# Peak force of a reacting layer: the correction for a finite interface reaction rate

## Problem

A layer of Pd₂Si grows between a Pd film and a Si substrate at 500 K. Let $h(t)$ be its thickness and $F=\int_0^h\sigma\,dz$ its force per unit width, where $\sigma$ is the in-plane stress and tension is positive. The *peak* is the maximum of $|F|$ in time. Describe the layer by a model with the following premises.

1. The layer is planar, $h(0)=0$, the temperature is constant, and the Pd is not used up in the time considered.
2. Each new slice forms with the same equibiaxial stress $\sigma_0$. From then on its thickness is constant and the substrate holds its in-plane strain fixed.
3. Each slice is a linear Maxwell body with the same relaxation time $\tau$.
4. Growth is fed by one mobile species, which crosses the layer by quasi-steady diffusion with a constant diffusivity and is consumed at one interface. Stress affects neither the diffusion nor the reaction.
5. The reaction at that interface is infinitely fast.

**(a)** Derive $F(t)$ and its peak, and show where premise 5 enters.

**(b)** Replace premise 5 by a first-order reaction with a finite rate constant. Find the growth law and the force.

**(c)** Derive the first correction to the height and the time of the peak, and the term that follows it.

**(d)** Find the errors in $\sigma_0$ and $\tau$ when the formulas of (a) are used to interpret a peak that obeys (b).

**(e)** Evaluate the correction for the model of the Pd₂Si layer.

## Solution

### (a) The force, and where the assumption enters

For a Maxwell slice of biaxial modulus $M_f$, the in-plane strain rate is $(\dot\sigma+\sigma/\tau)/M_f$. Premise 2 sets this rate to zero, so a slice formed at time $t'$ carries the stress $\sigma_0e^{-(t-t')/\tau}$ at time $t$. Its thickness is $\dot h(t')\,dt'$. The sum over all slices is

$$F(t)=\sigma_0\int_0^t e^{-(t-t')/\tau}\,\dot h(t')\,dt' .\tag{1}$$

Differentiation gives a balance between the force added by growth and the force lost by relaxation:

$$\dot F=\sigma_0\dot h-\frac{F}{\tau}.\tag{2}$$

Equations (1) and (2) rest on premises 1 to 3 and leave the growth law open.

Let $D$ be the diffusivity of the mobile species and $\Omega$ the volume of product formed per atom delivered. Let $c_s$ be its fixed concentration on the supply side, $c_i$ its concentration at the reacting interface, and $c_e<c_s$ the concentration in equilibrium with that interface. Premise 4 gives the flux $J=D(c_s-c_i)/h$ and the growth rate $\dot h=\Omega J$.

**Premise 5 enters here: it sets $c_i=c_e$.** With $\Delta c=c_s-c_e$,

$$\dot h=\frac{K}{2h},\qquad h=\sqrt{Kt},\qquad K=2\Omega D\,\Delta c .\tag{3}$$

Define the length $L=\sqrt{K\tau}$, the variable $x=\sqrt{t/\tau}$, and the functions

$$G(z)=\int_0^z e^{u^2}\,du,\qquad \operatorname{Daw}(z)=e^{-z^2}G(z),$$

of which the second is the Dawson function. The substitution $u=\sqrt{t'/\tau}$ turns $\dot h\,dt'$ into $L\,du$, and (1) becomes

$$F=\sigma_0L\int_0^x e^{u^2-x^2}\,du=\sigma_0\sqrt{K\tau}\,\operatorname{Daw}\!\left(\sqrt{t/\tau}\right).\tag{4}$$

Since $\operatorname{Daw}'(x)=1-2x\operatorname{Daw}(x)$, the peak lies at the root $x_0$ of $2x\operatorname{Daw}(x)=1$. Part (c) shows that there is one such root. The peak force and the peak time are

$$F_0=f_0\,\sigma_0\sqrt{K\tau},\qquad t_0=x_0^2\,\tau,\qquad f_0=\frac{1}{2x_0},\tag{5}$$

with $x_0$ = 0.9241, $f_0$ = 0.541 and $x_0^2$ = 0.854.

The rate in (3) diverges as $t\to0$, so premise 5 requires an unbounded flux through the interface at the start. The slices formed then still carry the fraction $e^{-x_0^2}$ = 0.426 of their initial stress at the peak. A change in the earliest growth therefore carries over to the peak force.

### (b) Growth and force with a finite reaction rate

Let the interface consume the mobile species at the rate $k(c_i-c_e)$ per unit area, with a constant $k$. In the quasi-steady state this equals the diffusive flux:

$$J=\frac{D(c_s-c_i)}{h}=k(c_i-c_e).$$

Eliminating $c_i$ gives $J=\Delta c/(h/D+1/k)$, so the resistances of diffusion and reaction add. They are equal at the thickness $\ell=D/k$. With the same $K$ as before,

$$\dot h=\frac{K}{2(h+\ell)},\qquad h^2+2\ell h=Kt,\qquad h=\sqrt{Kt+\ell^2}-\ell .\tag{6}$$

The initial growth rate is now finite and equals $K/(2\ell)$. Premise 5 is the limit $\ell\to0$. Define

$$\varepsilon=\frac{\ell}{\sqrt{K\tau}},\qquad w=\frac{h+\ell}{L}=\sqrt{\frac{t}{\tau}+\varepsilon^2},\qquad f=\frac{F}{\sigma_0L}.$$

In (1), substitute $u=\sqrt{t'/\tau+\varepsilon^2}$. Again $\dot h\,dt'=L\,du$, and $(t-t')/\tau=w^2-u^2$, but the lower limit is now $u=\varepsilon$. Hence

$$f=e^{-w^2}\left[G(w)-G(\varepsilon)\right]=\operatorname{Daw}(w)-e^{-t/\tau}\operatorname{Daw}(\varepsilon).\tag{7}$$

This closed form holds for any $\varepsilon\ge0$ under premises 1 to 4 and the first-order rate law. It reduces to (4) at $\varepsilon=0$.

At a fixed time $t>0$, the expansions for small $\varepsilon$ are $w=x+O(\varepsilon^2)$ and $\operatorname{Daw}(\varepsilon)=\varepsilon+O(\varepsilon^3)$. The first-order correction thus comes from the second term of (7):

$$F=\sigma_0L\operatorname{Daw}(x)-\sigma_0\,\ell\,e^{-t/\tau}+\sigma_0L\,O(\varepsilon^2).\tag{8}$$

The expansion requires $\ell\ll L$ and $\ell^2\ll Kt$. Its meaning follows from (6). The layer falls behind the parabolic law by a thickness $\ell$, and this lag builds up in a time of order $\ell^2/K=\varepsilon^2\tau$, which is short compared with $\tau$. To first order, a slice of thickness $\ell$ is missing from the start of growth. The force it would have carried at time $t$ is $\sigma_0\ell e^{-t/\tau}$.

### (c) The shift of the peak

Differentiate (7) with respect to $w$, which increases with time:

$$\frac{df}{dw}=1-2wf=2we^{-w^2}\left[G(\varepsilon)-P(w)\right],\qquad P(w)=G(w)-\frac{e^{w^2}}{2w}.$$

The derivatives of $P$ are

$$P'(w)=\frac{e^{w^2}}{2w^2},\qquad \frac{P''(w)}{P'(w)}=2w-\frac{2}{w}.$$

Thus $P$ rises monotonically from $-\infty$ at $w\to0$ to $+\infty$ at $w\to\infty$. Because $P(\varepsilon)<G(\varepsilon)$, the slope $df/dw$ starts positive and changes sign once. There is one peak, at the value $w_p$ that solves

$$P(w_p)=G(\varepsilon).\tag{9}$$

Its force, time and layer thickness are

$$F_p=\frac{\sigma_0L}{2w_p},\qquad t_p=(w_p^2-\varepsilon^2)\,\tau,\qquad h_p=(w_p-\varepsilon)L .\tag{10}$$

For $\varepsilon=0$ the root is $x_0$. Both $P$ and $G$ are increasing functions, so $w_p$ increases with $\varepsilon$. At fixed $K$, $\tau$ and $\sigma_0$, a slower reaction therefore gives a lower peak.

To expand, write $w_p=x_0+\delta$ and use $P(x_0)=0$ and $G(\varepsilon)=\varepsilon+O(\varepsilon^3)$. Equation (9) becomes

$$P'(x_0)\,\delta+\tfrac12P''(x_0)\,\delta^2=\varepsilon+O(\varepsilon^3).$$

Solving order by order gives

$$\delta=a\varepsilon+\left(\frac{1}{x_0}-x_0\right)a^2\varepsilon^2+O(\varepsilon^3),\qquad a=\frac{1}{P'(x_0)}=2x_0^2e^{-x_0^2}.$$

For the force, insert this in $F_p/F_0=x_0/w_p=1-\delta/x_0+\delta^2/x_0^2-\dots$. The two terms in $a^2\varepsilon^2/x_0^2$ cancel. With $b=a/x_0=2x_0e^{-x_0^2}$,

$$\boxed{\frac{F_p}{F_0}=1-b\,\varepsilon+a^2\varepsilon^2+O(\varepsilon^3)}\tag{11}$$

For the time, insert it in $t_p/\tau=x_0^2+2x_0\delta+\delta^2-\varepsilon^2$:

$$\boxed{\frac{t_p}{t_0}=1+2b\,\varepsilon+q\,\varepsilon^2+O(\varepsilon^3)},\qquad q=\frac{(3-2x_0^2)\,a^2-1}{x_0^2}.\tag{12}$$

The constants are $a$ = 0.727, $b$ = 0.787, $a^2$ = 0.529 and $q$ = −0.371. The thickness at the peak is $h_p=L\,[x_0-(1-a)\varepsilon+O(\varepsilon^2)]$.

To first order, the peak is lower by the fraction $b\varepsilon$ and later by twice that fraction, and it occurs in a thinner layer because $a<1$. In (11), the magnitude of the second-order term relative to the first-order term is $ax_0\varepsilon$, with $ax_0$ = 0.672.

Equation (8) provides a check. The uncorrected force is stationary at $t_0$, so the shift in time does not alter the peak height to first order. The change in height is then the correction in (8) taken at $t_0$, namely $-\sigma_0\ell e^{-x_0^2}$. This equals $-b\varepsilon F_0$, as (11) requires.

### (d) Errors in the inferred parameters

Suppose that $K$ is known and that the peak $(t_p,F_p)$ is interpreted with (5). The apparent parameters are

$$\tau_{\rm app}=\frac{t_p}{x_0^2},\qquad \sigma_{\rm app}=\frac{F_p}{f_0\sqrt{K\tau_{\rm app}}}.$$

Substituting (10) gives

$$\frac{\tau_{\rm app}}{\tau}=\frac{w_p^2-\varepsilon^2}{x_0^2}=1+2b\varepsilon+O(\varepsilon^2),$$

$$\frac{\sigma_{\rm app}}{\sigma_0}=\frac{x_0^2}{w_p\sqrt{w_p^2-\varepsilon^2}}=1-2b\varepsilon+O(\varepsilon^2).$$

For small $\varepsilon$ the relaxation time is overestimated and the magnitude of the formation stress is underestimated. The first-order errors cancel in the product:

$$\frac{\sigma_{\rm app}\tau_{\rm app}}{\sigma_0\tau}=\sqrt{1-\frac{\varepsilon^2}{w_p^2}}=1-\frac{\varepsilon^2}{2x_0^2}+O(\varepsilon^3).\tag{13}$$

The cancellation follows from (2). At the peak $F_p=\sigma_0\tau\,\dot h(t_p)$, and the growth rate at a given time, $K/(2\sqrt{Kt+\ell^2})$, has no term linear in $\ell$.

### (e) Size of the correction at 500 K

Take the following assumed parameters for the model layer at this temperature:

- growth constant $K$ = 10 nm²/s;
- relaxation time $\tau$ = 1000 s;
- formation stress $\sigma_0$ = −1 GPa, which is compressive;
- reaction length $\ell$ = 10 nm.

The temperature enters through these four values. All the results below belong to the model and are not measured properties of Pd₂Si. The parameters give $L$ = 100 nm, an initial growth rate of 0.500 nm/s, and $\varepsilon$ = 0.10.

To express the force as a curvature, let the substrate be a free Si(001) wafer of thickness $H$ = 0.5 mm. For a thin layer, uniform force and small elastic deflection, Stoney's formula gives the contribution of the product layer as

$$\kappa=\frac{6F}{M_sH^2},\qquad M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

Here $\kappa$ is positive when the coated side is concave, and by premise 2 the bending does not act back on the layer. The compiled values for Si are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated). They are assumed to apply at 500 K and give $M_s$ = 180 GPa.

| Quantity at the peak | Parabolic growth, (5) | First order in $\varepsilon$ | Full solution, (9) and (10) |
|---|---|---|---|
| Force (N/m) | −54.1 | −49.8 | −50.1 |
| Time (s) | 854 | 988 | 985 |
| Thickness (nm) | 92.4 | 89.7 | 89.8 |
| Curvature (1/m) | −0.00721 | −0.00664 | −0.00667 |

**The first correction lowers the peak force by 7.87 % and delays the peak by 15.7 %.** With the second-order terms of (11) and (12), these figures become 7.34 % and 15.4 %. The full solution gives 7.37 % and 15.4 %. For both quantities the first-order term reproduces the full shift to better than a tenth of that shift.

Compared with the parabolic result (4), the full solution (7) has a lower and later peak, and both shifts grow when the assumed reaction length is raised from 10 nm to 30 nm. The figure shows $-F$ against time at fixed $K$ = 10 nm²/s, $\tau$ = 1000 s and $\sigma_0$ = −1 GPa, with the uncorrected peak time $t_0$ marked. The first-order form (8), drawn for $\ell$ = 10 nm, follows the full solution closely around the peak and beyond, and fails only at early times, where $\ell^2\ll Kt$ does not hold.

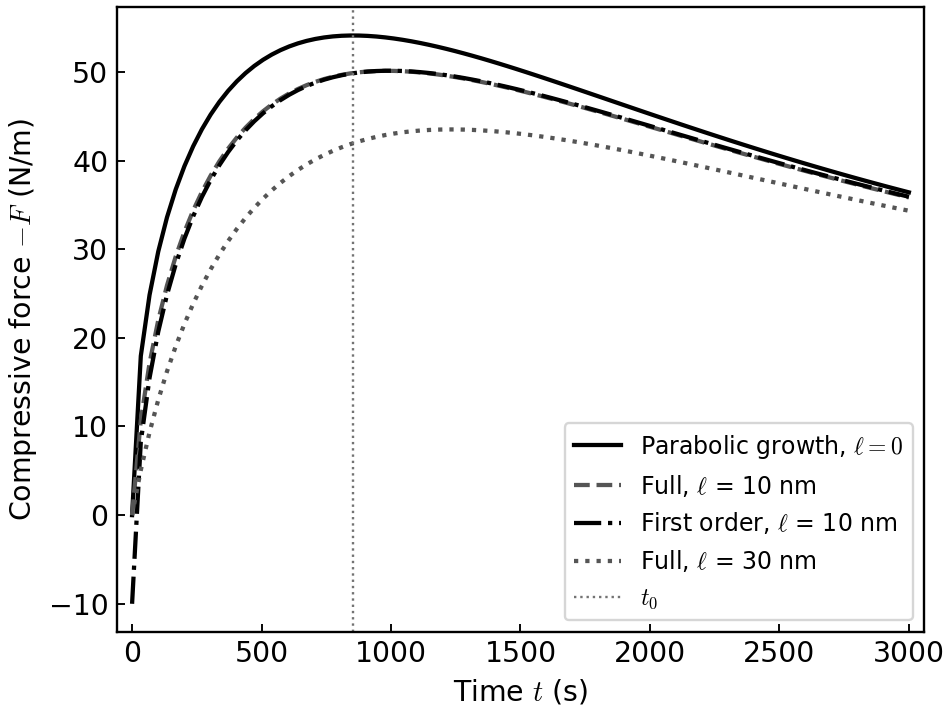

Interpreting this peak with the uncorrected formulas gives $\tau_{\rm app}$ = 1154 s and $\sigma_{\rm app}$ = −0.862 GPa. The magnitude of the stress is too low by 13.8 %, whereas the product in (13) is too low by 0.50 %.

The next table varies the assumed reaction length at fixed $K$ and $\tau$.

| $\ell$ (nm) | $\varepsilon$ | Drop of the peak, first order (%) | Drop of the peak, full solution (%) |
|---|---|---|---|
| 2 | 0.020 | 1.57 | 1.55 |
| 5 | 0.050 | 3.93 | 3.81 |
| 10 | 0.10 | 7.87 | 7.37 |
| 30 | 0.30 | 23.6 | 19.6 |

In each row the first-order term overstates the drop, in agreement with the positive second-order term in (11).

Finally, let the peak force be required to lie within a fraction $r$ of $F_0$. By (10) this means $w_p\le x_0/(1-r)$. Since $w_p$ increases with $\varepsilon$, the condition is $\ell\le\varepsilon_rL$, where

$$G(\varepsilon_r)=P\!\left(\frac{x_0}{1-r}\right),\qquad \varepsilon_r=\frac{r}{b}+O(r^2).$$

For a tolerance of 1 % the root is $\varepsilon_r$ = 0.0128. In the model layer, the parabolic result (5) therefore gives the peak force to this tolerance when the reaction length is at most 1.28 nm.